Take a half-filled ring of identical sites, one orbital each, with nearest-neighbour hopping $-t$. Start from the exact density matrix of the infinite chain, keep only the diagonal and the neighbour element $a$, and purify: $P\to 3P^2-2P^3$. Either let the matrix grow, or cut it back to neighbours after every round, keeping the translation symmetry of the ring throughout. What does the repeated cut do to the energy? No energy is plotted here, but we can get it.

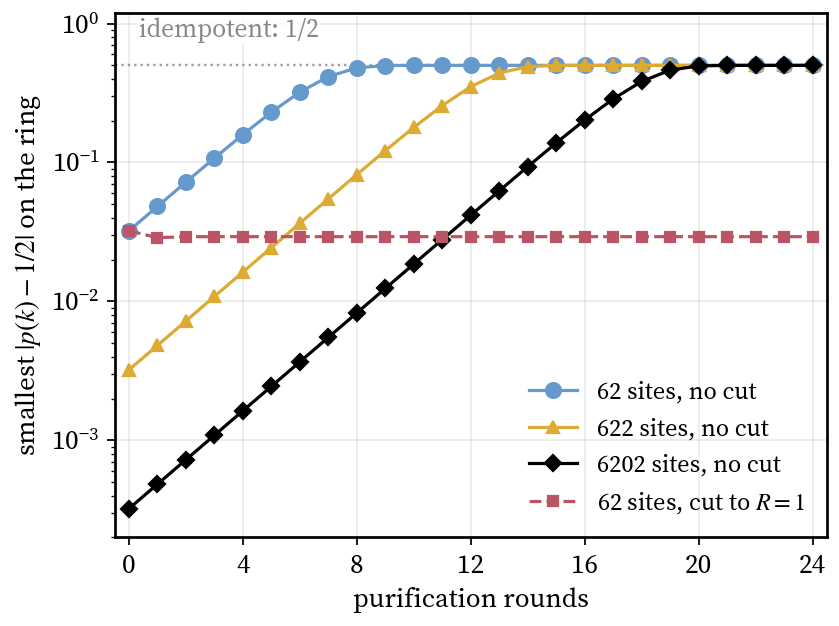

Stay with the salmon squares. With only neighbours left, the eigenvalues are $p(k)=\tfrac12+2a\cos k$. The height on this axis belongs to the allowed $k$ nearest the Fermi point, which on 62 sites misses $\pi/2$ by $\pi/62$. So the height is $2a\sin(\pi/62)\approx 2a\,\pi/62$.

The energy per site and spin is $-2ta$. The same $2a$ appears in both, so multiply any salmon height by $62/\pi$, about 20, and you have the energy in units of $-t$.

Try the first square. It sits at 0.032, which gives $-0.64\,t$. That is the exact band energy, $-2t/\pi$: the hopping only samples neighbour elements, and the first cut left those untouched.

Now you do the plateau. Use the small tick at 0.03 as your ruler, and multiply by 20.

You should have lost about a tenth of the band energy. Each round of purification sharpens the step in $p(k)$ by building longer-ranged elements; the cut removes them, and the neighbour element settles at a smaller value. The blue circles start from the same point, keep those elements, and climb to the dotted line, where the energy is right again.

One more, for the black ring of 6202 sites. Suppose we cut that one every round too. The rule for $a$ doesn't contain the ring size, so the fractional loss is the same. Put your finger where its plateau would run: just under the first black diamond.